## Appendix: The equal-crossover assumption in a constant-resistance diplexer

A low-pass and a high-pass Butterworth ladder of order $n$ are connected in parallel at a common port. Each is lossless and ends in its own load $R$. The time factor is $e^{j\omega t}$, $\omega_0$ is the crossover frequency, $x=\omega/\omega_0$, and $s$ is the complex frequency divided by $\omega_0$, so that $s=jx$ on the frequency axis. Admittances are multiplied by $R$ and written $y$. Both ladders are minimum-susceptance at the common port: their input admittances have no poles on the imaginary axis or at infinity.

### Where the assumption enters

Let $V$ be the rms voltage at the common port and $V_2$ that across the low-pass load. The ladder is lossless, so the input power $|V|^2\,\mathrm{Re}\,y_L/R$ equals the load power $|V_2|^2/R$. The singly terminated Butterworth response $|V_2/V|^2=1/(1+x^{2n})$ therefore fixes the input conductance. The high-pass ladder follows from $s\to 1/s$, which gives $y_H(s)=y_L(1/s)$. Hence

$$\mathrm{Re}\,y_L=\frac{1}{1+x^{2n}},\qquad \mathrm{Re}\,y_H=\frac{x^{2n}}{1+x^{2n}} .$$

The two fractions add to 1 because both ladders use the same $\omega_0$. This is the step that needs equal crossovers.

The susceptance follows from the conductance. The function $y_L+y_H-1$ is analytic in the closed right half-plane, including infinity, and its real part vanishes on the boundary. By the maximum principle the real part vanishes throughout the half-plane, so the function is an imaginary constant. It is real for real $s$, so the constant is zero. Thus $y_L(s)+y_H(s)=1$, and the common port presents the resistance $R$ at every frequency.

### The first correction

Now let the low-pass cutoff be $\omega_L=\omega_0e^{\delta}$ and the high-pass cutoff $\omega_H=\omega_0e^{-\delta}$, with all other premises kept. Then $\omega_0=\sqrt{\omega_L\omega_H}$, and a positive $\delta$ makes the passbands overlap. The total admittance is

$$y=y_L(se^{-\delta})+y_H(se^{\delta}).$$

Expansion to first order in $\delta$ gives $y=1-\delta s\,y_L'(s)+\delta s\,y_H'(s)$. Since $y_H=1-y_L$, the two corrections are equal:

$$y=1-2\delta\,s\,y_L'(s)+O(\delta^2).$$

On the frequency axis $s\,d/ds=x\,d/dx$, so the change in conductance is

$$\mathrm{Re}\,(y-1)=\frac{4n\delta\,x^{2n}}{(1+x^{2n})^2}+O(\delta^2).$$

At $x=1$ it equals $n\delta$. For a given cutoff separation, the first-order conductance error at crossover grows in proportion to the order.

How far from the crossover does this error extend for each order? The first-order change in conductance, divided by $\delta$, is plotted against $x$ for $n=1$, 2 and 3. Raising the order makes the peak at $x=1$ higher but narrower, so that far from the crossover the higher-order ladders have the smaller error.

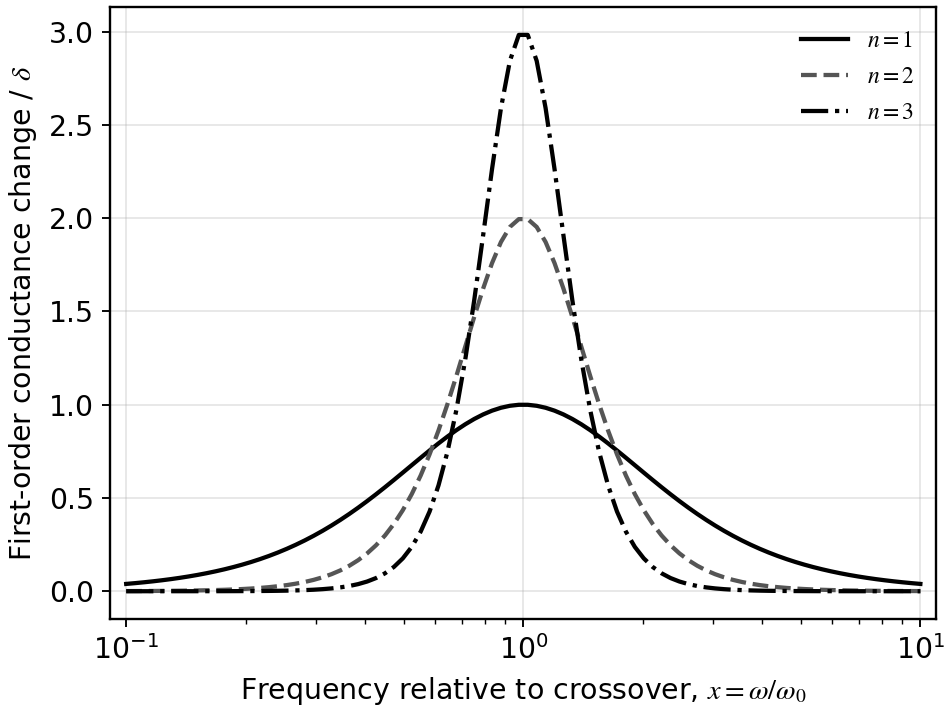

### First-order bias and signal splitter

For $n=1$ the bias branch is an inductor $L$ in series with its load $R$, and the signal branch is a capacitor $C$ in series with its load $R$. Their cutoffs are $\omega_L=R/L$ and $\omega_H=1/(RC)$, so

$$e^{2\delta}=\frac{R^2C}{L},\qquad \omega_0=\frac{1}{\sqrt{LC}} .$$

Equal crossovers thus mean $L/C=R^2$. If $L$ and $C$ change by the same factor, $\delta$ stays the same and the crossover moves.

With $y_L=1/(1+s)$ and $y_H=s/(1+s)$, the sum can be written without expansion:

$$y=\frac{1}{1+se^{-\delta}}+\frac{se^{\delta}}{1+se^{\delta}}
=1+\frac{2s\sinh\delta}{1+2s\cosh\delta+s^2}.$$

The reflection coefficient relative to $R$ is $\Gamma=(1-y)/(1+y)$. Substitution gives

$$\Gamma=-\frac{\sinh\delta}{2\cosh\delta+\sinh\delta+j(x-1/x)},\qquad |\Gamma|=\frac{|\delta|\,x}{1+x^2}+O(\delta^2).$$

The magnitude is largest at $x=1$, where the imaginary term in the denominator vanishes. It tends to zero at both ends of the frequency axis, so the mismatch is centred on the crossover.

### Size at the stated crossover

Take a crossover of 10 MHz, loads of 50 Ω and an assumed detuning $\delta=$ 0.05. The matched elements would be 796 nH and 318 pF. The detuned ones are $L=$ 757 nH and $C=$ 335 pF, which leave $\omega_0$ unchanged.

| Quantity at crossover | First order in $\delta$ | Full expression |
|---|---|---|
| Change in input resistance (Ω) | −2.50 | −2.38 |
| Reflection magnitude | 0.0250 | 0.0244 |

The full expression corresponds to an input resistance of 47.6 Ω and a return loss of 32.3 dB. At 1 MHz and at 100 MHz the first-order reflection magnitude is 0.00495, the same at both because $x/(1+x^2)$ is unchanged by $x\to1/x$.

The next term follows from expanding the full expression at $x=1$ for positive $\delta$:

$$|\Gamma|=\frac{\delta}{2}-\frac{\delta^2}{4}+O(\delta^3).$$

The first-order formula therefore overestimates the reflection here, by 2.58 % of the full value. These figures belong to the model splitter with lossless elements, equal resistive loads and the assumed detuning.